# Inferring diffusivity and skin concentration from drying times

## Problem

Two films of indium nitrate in 2-methoxyethanol dry on a hot plate. Each has initial depth $h=$ 0.4 mm, and its surface recedes at $e=$ 500 nm/s. A skin starts when the surface concentration reaches $c_g$. The readings below are made for this exercise and rounded as data are.

| Film | Initial concentration $c_i$ (mol/m³) | Skin onset $t_i$ (s) |
|---|---:|---:|
| 1 | 2000 | 4.35 |
| 2 | 2078 | 0.51 |

The relative standard errors are 2 % for each time, 0.1 % for each concentration and 2 % for the shared velocity. All these errors are independent. Find the diffusivity $D$ and $c_g$.

## Model

Take $D$, $c_g$ and $e$ as constant and equal for both films, with no convection within the liquid. Also take $\sqrt{Dt}\ll h$, so that the film acts as a half-space, and $c_g/c_i-1\ll1$.

Let $x$ be the depth below the moving surface and $c=c_i(1+\theta)$. Solute conservation gives

$$\theta_t=D\theta_{xx}+e\theta_x,\qquad -D\theta_x=e(1+\theta)\ \text{at }x=0,$$

with $\theta=0$ initially and at great depth. The Laplace transform in time, with variable $p$, is $Ae^{-mx}$, where

$$m=\frac{e+\sqrt{e^2+4Dp}}{2D},\qquad A=\frac{em}{p^2}.$$

Expanding $A$ for large $p$ and inverting term by term gives the surface enrichment at short times:

$$\theta(0,t)=2e\sqrt{\frac{t}{\pi D}}+\frac{e^2t}{2D}+\dots$$

To first order, onset therefore occurs at

$$t_i=\frac{\pi D}{4}\left(\frac{c_g/c_i-1}{e}\right)^2.$$

## Inversion

Set $y_i=e\sqrt{t_i}$ and $k=2/\sqrt{\pi D}$. The onset condition becomes $c_g=c_i(1+ky_i)$. Equating the two films eliminates $c_g$:

$$k=\frac{c_2-c_1}{c_1y_1-c_2y_2},\qquad D=\frac{4}{\pi k^2},\qquad c_g=c_1(1+ky_1).$$

The data give $D=$ 3.78 × 10⁻¹⁰ m²/s and $c_g=$ 2121 mol/m³. The enrichments at onset are 6.05 % and 2.07 %. For the slower onset, $\sqrt{Dt_1}/h=$ 0.10.

Which pair of $D$ and $c_g$ accounts for both onset times? Each curve shows the $c_g=c_i(1+ky_i)$ that one film implies as $D$ varies, with $c_i$ and $t_i$ fixed at the values in the table and $e=$ 500 nm/s. Either film alone allows a whole curve of pairs, and the crossing of the two curves selects the inferred values.

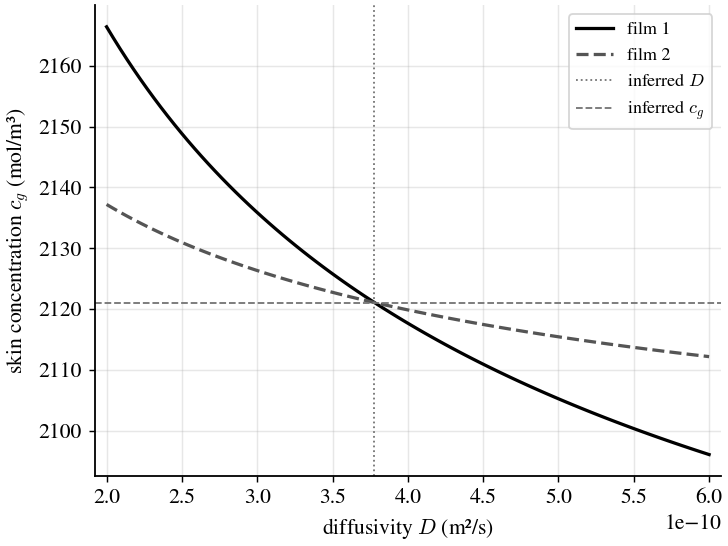

## Error propagation

Write $\delta q=dq/q$ for a relative error and $\Delta=c_2-c_1$. Differentiating the inversion formulas gives

$$\delta D=2\delta e+\frac{(c_g-c_1)\delta t_1-(c_g-c_2)\delta t_2+2c_g(\delta c_1-\delta c_2)}{\Delta},$$

$$dc_g=\frac{(c_g-c_1)(c_g-c_2)(\delta t_2-\delta t_1)/2+c_g[(c_g-c_1)\delta c_2-(c_g-c_2)\delta c_1]}{\Delta}.$$

The velocity error cancels from $c_g$. Concentration errors enter $D$ with the factor $2c_g/\Delta=$ 54.4, because $D$ depends on the small difference between the two concentrations.

Adding the independent contributions in quadrature gives standard errors of 9.3 % for $D$ and 3.6 mol/m³ for $c_g$. In $D$, the two concentration errors together contribute 7.7 %, more than the times and velocity combined.

## Effect of the second-order term

Keeping the next term changes the onset condition to

$$c_g=c_i\left(1+ky_i+\frac{\pi}{8}k^2y_i^2\right).$$

Equating the two films again and taking the positive root for $k$ gives $D=$ 4.02 × 10⁻¹⁰ m²/s and $c_g=$ 2120 mol/m³. Both shifts are smaller than the corresponding standard errors.